# Why is a truncated Floquet Hamiltonian conserved for an exponentially long time?

## Question

I want to drive the protons of adamantane with a periodic pulse cycle and vary the cycle time $T$. Average Hamiltonian theory replaces the cycle by the first few terms of the Magnus series. The convergence condition I know is $\int_0^T\|H(t)\|\,dt<\pi$ (with $\hbar=1$), but $\|H\|$ grows with the number of spins, so a large sample violates it.

Is there a statement that holds for any number of spins? At which order should I cut the series, and how long does the system keep its energy instead of heating to infinite temperature? I would like a derivation with the constants in it.

## Answer

Such a statement holds for the energy **per spin**. Let $J$ bound the total coupling of one spin to all the others, and let $\omega=2\pi/T$. We will bound the Magnus term of order $n$, per spin, by a multiple of $n!\,(4\pi J/\omega)^n$. We will then bound the drift of the truncated series, find the best order near $\omega/4\pi J$, and obtain a heating time that is at least a prefactor times $e^{\omega/4\pi J}$.

### 1. Premises and conventions

Set $\hbar=1$, so that energies are angular frequencies. The symbol $\|A\|$ is the operator norm. It obeys the triangle inequality and $\|AB\|\le\|A\|\|B\|$, is unchanged by unitary conjugation, and bounds the expectation value of $A$ in every state.

**Closed system.** There are $N$ spins, with $N$ finite but arbitrary, and they evolve unitarily.

**Periodic pair interactions.** In terms of the scaled time $s=t/T$,

$$H(s)=\sum_{i<j}h_{ij}(s),\qquad H(s+1)=H(s).\tag{1}$$

Each $h_{ij}$ acts on spins $i$ and $j$ and is Hermitian, traceless and piecewise continuous in $s$. The function $H(s)$ is held fixed when $T$ is varied.

**Local energy scale.** There is a $J$, independent of $N$, such that for every $i$ and $s$

$$\sum_{j\ne i}\|h_{ij}(s)\|\le J.\tag{2}$$

**Fast drive.** The small parameter is

$$x=2JT=\frac{4\pi J}{\omega}\le1.\tag{3}$$

Pulses are taken as instantaneous rotations of the individual spins whose product over one cycle is the identity. Then $H(s)$ means the toggling-frame Hamiltonian, which is the interaction conjugated by the rotation accumulated up to $s$. This conjugation changes neither the spins on which a term acts nor its norm, so the pulses do not enter $J$. At the end of each cycle the toggling frame coincides with the original frame.

The propagator obeys $dV/ds=-iTH(s)V$ with $V(0)=1$, and $U=V(1)$ propagates through one cycle.

### 2. The cost of one commutator

Say that an operator $B$ has *size* $q$ and *weight* $w$ if it can be written as a sum or integral of terms, each acting on at most $q$ spins, whose norms add up to at most $w$. The triangle inequality gives $\|B\|\le w$. Summing (2) over $i$ counts each pair twice, so $H(s)$ has size 2 and weight $NJ/2$.

Take one term $B_Y$ of $B$, acting on a set $Y$ of at most $q$ spins. It commutes with every $h_{ij}$ that has neither $i$ nor $j$ in $Y$. By (2), the norms of the remaining $h_{ij}$ add up to at most $qJ$. Each of their commutators obeys $\|[h_{ij},B_Y]\|\le2\|h_{ij}\|\|B_Y\|$ and acts on at most $q+1$ spins. Summing over the terms of $B$ gives the rule

$$B:\ (q,\ w)\quad\Longrightarrow\quad[H(s),B]:\ (q+1,\ 2qJw).\tag{4}$$

The factor $2qJ$ does not contain $N$. Applying the rule $r$ times, with the Hamiltonians taken at arbitrary times, gives size $q+r$ and weight

$$(2J)^r\,q(q+1)\cdots(q+r-1)\,w.\tag{5}$$

This rising product is the source of the factorials below: each commutator can add one spin to a term, and a term on more spins fails to commute with more of the Hamiltonian.

### 3. The Floquet–Magnus terms

For finite $N$ the Dyson series of $U$ converges for every $T$, so $U$ is an analytic function of $T$, equal to 1 at $T=0$. Its logarithm is therefore analytic in some disc around $T=0$, whose radius may depend on $N$. In that disc define

$$U=e^{-iTH_F},\qquad H_F=\sum_{n=0}^\infty T^n\Omega_n.\tag{6}$$

The coefficients $\Omega_n$ do not depend on $T$. For a bounded, piecewise continuous $H(s)$ they are given by the Chen–Strichartz formula,

$$\Omega_n=\frac{(-i)^n}{(n+1)^2}\sum_\sigma\frac{(-1)^{d_\sigma}}{\binom{n}{d_\sigma}}\int[H_{\sigma(1)},[H_{\sigma(2)},\dots[H_{\sigma(n)},H_{\sigma(n+1)}]\dots]]\,d^{n+1}s.\tag{7}$$

Here $H_k=H(s_k)$, and the integral runs over $1>s_1>\dots>s_{n+1}>0$. The sum is over the permutations $\sigma$ of $1,\dots,n+1$, and $d_\sigma$ counts the places where $\sigma(k)>\sigma(k+1)$. The first two terms are

$$\Omega_0=\int_0^1H(s)\,ds,\qquad\Omega_1=-\frac i2\int_0^1ds_1\int_0^{s_1}ds_2\,[H_1,H_2],$$

so $\Omega_0$ is the average Hamiltonian. Each $\Omega_n$ is Hermitian, because $-i$ times the commutator of two Hermitian operators is Hermitian. Each is traceless, because $H(s)$ and all commutators are.

Now use (5) with $q=2$, $r=n$ and $w=NJ/2$. Every nested commutator in (7) has size $n+2$ and weight $(2J)^n(n+1)!\,NJ/2$. There are $(n+1)!$ permutations, and the integration region has volume $1/(n+1)!$, so these two factors cancel. The binomial coefficient is at least 1, which leaves the prefactor $1/(n+1)^2$. Hence $T^n\Omega_n$ has size $n+2$ and weight

$$\boxed{w_n=\frac{NJ}{2}\,\frac{n!}{n+1}\,x^n,\qquad\|T^n\Omega_n\|\le w_n.}\tag{8}$$

The ratio $w_n/w_{n-1}=n^2x/(n+1)$ lies between $(n-1)x$ and $nx$. The bounds therefore fall until $n$ is about $1/x$ and rise without limit afterwards.

Equation (8) is an upper bound and does not assert that the series diverges: if the $H(s)$ at different times commute, every $\Omega_n$ with $n\ge1$ vanishes. To be independent of convergence, we work with the finite sum

$$H^{(n)}=\sum_{m=0}^nT^m\Omega_m,$$

which is defined for every $T$.

### 4. One cycle, with a remainder

For a fixed operator $B$, the equation of motion gives

$$\frac{d}{ds}\,V^\dagger BV=iT\,V^\dagger[H(s),B]\,V.$$

Integrating from 0 to 1,

$$U^\dagger BU=B+iT\int_0^1ds_1\,V^\dagger(s_1)[H_1,B]\,V(s_1).$$

The integrand has the same form as the left side, with $[H_1,B]$ in place of $B$ and $s_1$ as the final time. We can therefore repeat the step. After $r$ steps in all,

$$U^\dagger BU-B=\sum_{k=1}^{r-1}T^k\mathcal D_kB+R_r[B],\tag{9}$$

where

$$\mathcal D_kB=i^k\int[H_k,\dots[H_2,[H_1,B]]\dots]\,d^ks$$

is integrated over $1>s_1>\dots>s_k>0$. The remainder $R_r[B]$ is the same expression as $T^r\mathcal D_rB$, with the integrand placed between $V^\dagger(s_r)$ and $V(s_r)$.

These unitaries do not change the norm of the integrand. If $B$ has size $q$ and weight $w$, that norm is bounded by (5), and the integration region has volume $1/r!$. Thus

$$\|R_r[B]\|\le\binom{q+r-1}{r}x^r\,w.\tag{10}$$

### 5. The low orders cancel

For real $T$ inside the disc of section 3, $H_F$ commutes with $U=e^{-iTH_F}$, so $U^\dagger H_FU-H_F=0$. Insert the series (6) and the expansion (9). The coefficient of each power $T^\ell$ must vanish separately:

$$\sum_{m=0}^{\ell-1}\mathcal D_{\ell-m}\,\Omega_m=0,\qquad\ell=1,2,\dots\tag{11}$$

For $\ell=1$ this reads $i[\Omega_0,\Omega_0]=0$. The identities (11) do not contain $T$. Although derived inside a small disc, they can therefore be used at any cycle time.

Apply (9) to each term $T^m\Omega_m$ of $H^{(n)}$, choosing $r=n+2-m$ for that term. The explicit terms are then $T^{m+k}\mathcal D_k\Omega_m$ with $1\le k\le n+1-m$. Group them by $\ell=m+k$, which runs from 1 to $n+1$. For each such $\ell$, the index $m$ takes all values from 0 to $\ell-1$, because $\ell-1\le n$. Every group is thus a complete sum (11) and vanishes. What is left is

$$U^\dagger H^{(n)}U-H^{(n)}=\sum_{m=0}^nR_{n+2-m}[T^m\Omega_m].\tag{12}$$

### 6. The drift of the truncated Hamiltonian

Bound each remainder in (12) by (10), with $q=m+2$ and $w=w_m$. The powers of $x$ combine to $x^{n+2}$ in every term, and $q+r-1=n+3$. Therefore

$$\|U^\dagger H^{(n)}U-H^{(n)}\|\le\frac{NJ}{2}\,x^{n+2}S_n,\qquad S_n=\sum_{m=0}^n\frac{m!}{m+1}\binom{n+3}{m+1}.$$

To estimate $S_n$, use $r$ as the summation index and write $a=m+1=n+3-r$. Writing out the binomial coefficient gives

$$S_n=(n+1)!\sum_{r=2}^{n+2}\frac{(n+2)(n+3)}{a^2\,r!}.$$

Since $a\ge1$ and $r\ge2$, we have $ar\ge a+r-1=n+2$ and $a(r+1)\ge a+r=n+3$. Multiplying these inequalities gives $(n+2)(n+3)/a^2\le r(r+1)$. Extending the sum to infinity and splitting $r(r+1)=r(r-1)+2r$,

$$\frac{S_n}{(n+1)!}\le\sum_{r=2}^\infty\frac{r(r+1)}{r!}=e+2(e-1)=3e-2\equiv K.$$

The change in one cycle consequently obeys

$$\|U^\dagger H^{(n)}U-H^{(n)}\|\le\frac{KNJ}{2}\,(n+1)!\,x^{n+2}.\tag{13}$$

The change in $M$ cycles is a telescoping sum,

$$(U^\dagger)^MH^{(n)}U^M-H^{(n)}=\sum_{k=0}^{M-1}(U^\dagger)^k\left(U^\dagger H^{(n)}U-H^{(n)}\right)U^k,$$

and all $M$ terms have the same norm. Put $t=MT$ and use $x/T=2J$. For every initial state,

$$\frac{|\langle H^{(n)}\rangle_t-\langle H^{(n)}\rangle_0|}{N}\le\Gamma_nt,\qquad\Gamma_n=KJ^2\,(n+1)!\,x^{n+1}.\tag{14}$$

The rate $\Gamma_n$ is independent of $N$. At a fixed order it falls as a power of the drive frequency, $\omega^{-(n+1)}$.

### 7. Optimal truncation

Equation (14) holds for every $n$, so we may choose the order that makes the bound smallest. The ratio of successive rates is $\Gamma_n/\Gamma_{n-1}=(n+1)x$. Raising the order to $n$ lowers the bound while $n+1<1/x$ and raises it once $n+1>1/x$. The minimum lies at

$$\boxed{n_*=\left\lfloor\frac1x\right\rfloor-1=\left\lfloor\frac{\omega}{4\pi J}\right\rfloor-1,}\tag{15}$$

which is non-negative by (3). Write $H_*=H^{(n_*)}$, $\Gamma_*=\Gamma_{n_*}$ and $p=n_*+1$.

Stirling's inequality, valid for integers $p\ge1$, is $p!\le e\sqrt p\,(p/e)^p$. Together with $1/x-1<p\le1/x$ it gives

$$p!\,x^p\le e\sqrt p\,(px)^p\,e^{-p}\le e^2\,x^{-1/2}\,e^{-1/x}.$$

Inserting this in (14),

$$\boxed{\Gamma_*\le Ke^2J^2\sqrt{\frac{\omega}{4\pi J}}\;\exp\left(-\frac{\omega}{4\pi J}\right).}\tag{16}$$

The power law has become an exponential because the order of truncation grows in proportion to $\omega/J$.

The step from (14) to (16) can be seen by plotting $\Gamma_n/J^2$ against $\omega/4\pi J$ for the fixed orders $n=1$, 3 and 7 and for the optimal order $n_*$. Each fixed order is the best one only for $n+1\le\omega/4\pi J\le n+2$, and at higher frequencies its power law flattens on the logarithmic scale. The optimal rate $\Gamma_*$ is the lower envelope of the power laws of all orders and falls almost along a straight line, just below the exponential bound (16).

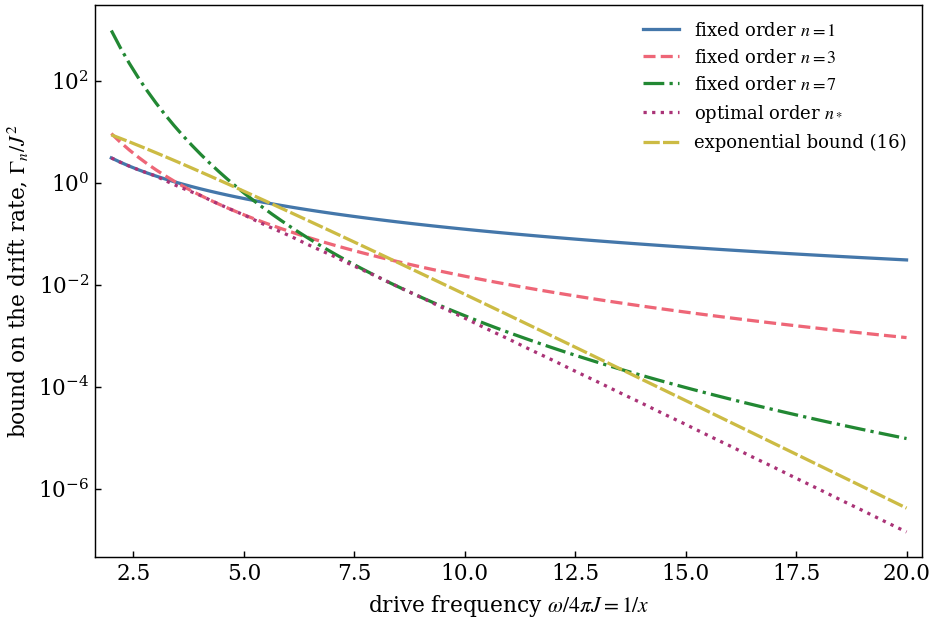

### 8. Slow heating and the prethermal state

**Heating time.** The operator $H_*$ is traceless, so its expectation value at infinite temperature is zero. Suppose the initial state has $|\langle H_*\rangle_0|/N=u>0$. By (14), at least half of this energy is still present after every whole number of cycles with $t\le\tau$, where

$$\boxed{\tau=\frac{u}{2\Gamma_*}\ge\frac{u}{2Ke^2J^2}\sqrt{\frac{4\pi J}{\omega}}\;\exp\left(\frac{\omega}{4\pi J}\right).}\tag{17}$$

An exponential outgrows a square root. At fixed $u$ and $J$, the time $\tau$ therefore exceeds a constant times $e^{c\,\omega/J}$ for any $c<1/4\pi$. It is a lower bound on the heating time, valid for a closed system that satisfies (1)–(3). The geometry and dimension of the lattice enter through $J$ alone.

**Relation to the average Hamiltonian.** By (8), the term $m=1$ of $H_*$ has weight $(NJ/2)(x/2)$. For $2\le m\le n_*$ we have $m!\,x^m\le2x^2$, since each further factor $3x,4x,\dots,mx$ is at most 1. Each such term thus has weight at most $(NJ/2)(2x^2/3)$, and there are fewer than $1/x$ of them. Adding up,

$$\frac{\|H_*-\Omega_0\|}{N}\le\frac J2\left(\frac x2+\frac{2x}{3}\right)=\frac{7}{12}Jx.\tag{18}$$

Use (18) once at the initial and once at the final time, and (14) in between:

$$\frac{|\langle\Omega_0\rangle_t-\langle\Omega_0\rangle_0|}{N}\le\frac76Jx+\Gamma_*t.$$

The average Hamiltonian is thus conserved up to an offset of relative order $J/\omega$, which does not accumulate, and an exponentially slow drift.

**Prethermalisation.** Add one premise, used in this paragraph alone: local observables relax, in a time short compared with $\tau$, to their values in the state of maximum entropy at the given $\langle H_*\rangle$. By Gibbs' variational principle that state is

$$\rho_*=\frac{e^{-\beta H_*}}{\operatorname{Tr}e^{-\beta H_*}},$$

with $\beta$ fixed by the energy. A nonzero energy requires $\beta\ne0$. By (14) and (17), this energy changes by at most the fraction $t/2\tau$ of its initial value. Between the relaxation time and times of order $\tau$ the system therefore looks locally thermal with respect to $H_*$, which is the prethermal plateau.

### 9. Numerical illustration: a model of the protons in adamantane

All features of the following model are assumed, and the numbers are the model's.

Molecules occupy a face-centred cubic lattice, with periodic boundaries and an even number of (001) planes. Each site carries an assumed $n_H=$ 16 protons of spin 1/2, with no coupling within a site. Each proton couples to all protons on the 12 nearest sites and to no others, which makes $J$ independent of $N$.

The static field lies along $z=[001]$. In the frame rotating at resonance, the secular dipolar interaction is $H_z$, where for $\alpha=x,y,z$

$$H_\alpha=\sum_{i<j}d_{ij}\left(3I_i^\alpha I_j^\alpha-\mathbf I_i\cdot\mathbf I_j\right),\qquad d_{ij}=\frac b2\left(1-3\cos^2\theta_{ij}\right).$$

Here $\theta_{ij}$ is the angle between the field and the line joining the two sites. The assumed coupling constant is $b/2\pi=$ 300 Hz.

**The local scale.** The pair operator in brackets has eigenvalues $1/2,\ 1/2,\ 0,\ -1$, so its norm is 1. Four neighbouring sites lie in the same (001) plane and have $d_{ij}=b/2$. Eight lie in the adjacent planes, with $\cos^2\theta_{ij}=1/2$ and $d_{ij}=-b/4$. Hence

$$J=n_H\left(4\cdot\frac b2+8\cdot\frac b4\right)=4n_Hb.$$

This gives $J/2\pi=$ 19.2 kHz, and (3) requires $T\le$ 4145 ns.

**The cycle.** Apply a $\pi/2$ pulse about the $x$ axis at $T/2$ and its inverse at $T$. The toggling-frame Hamiltonian is $H_z$ in the first half of the cycle and $H_y$ in the second. Since $H_x+H_y+H_z=0$, equation (7) gives

$$\Omega_0=\frac{H_y+H_z}{2}=-\frac12H_x,\qquad\Omega_1=-\frac i8[H_y,H_z].$$

**The initial state.** Take the spins fully polarised along the $x$ axis, with a sign $\eta_i=\pm1$ that alternates from one (001) plane to the next. The pair operator in $H_x$ then has expectation value $\eta_i\eta_j/2$, and $d_{ij}\eta_i\eta_j=|d_{ij}|$ for every coupled pair. Thus $\langle H_x\rangle_0=NJ/4$ and $\langle\Omega_0\rangle_0=-NJ/8$. By (18),

$$u\ge u_0=J\left(\frac18-\frac{7x}{12}\right),$$

which is positive for $x<3/14$. Half of the initial energy is therefore kept at least until

$$\tau_0=\frac{u_0}{2KJ^2\,(n_*+1)!\,x^{n_*+1}},$$

with $n_*$ from (15).

| $T$ (ns) | $\omega/4\pi J$ | $n_*$ | $u_0/J$ | $\tau_0$ (s) |
|---|---|---|---|---|
| 500 | 8.29 | 7 | 0.0546 | 2.0 × 10⁻⁵ |
| 400 | 10.4 | 9 | 0.0687 | 1.8 × 10⁻⁴ |
| 300 | 13.8 | 12 | 0.0828 | 0.0060 |
| 200 | 20.7 | 19 | 0.0969 | 5.7 |

Raising the drive frequency by a factor of 2.5, from the first row to the last, lengthens the guaranteed time by a factor of 2.8 × 10⁵. At $T=$ 200 ns the model keeps at least half of its initial energy for 5.7 s, or 2.9 × 10⁷ cycles, whatever the number of spins.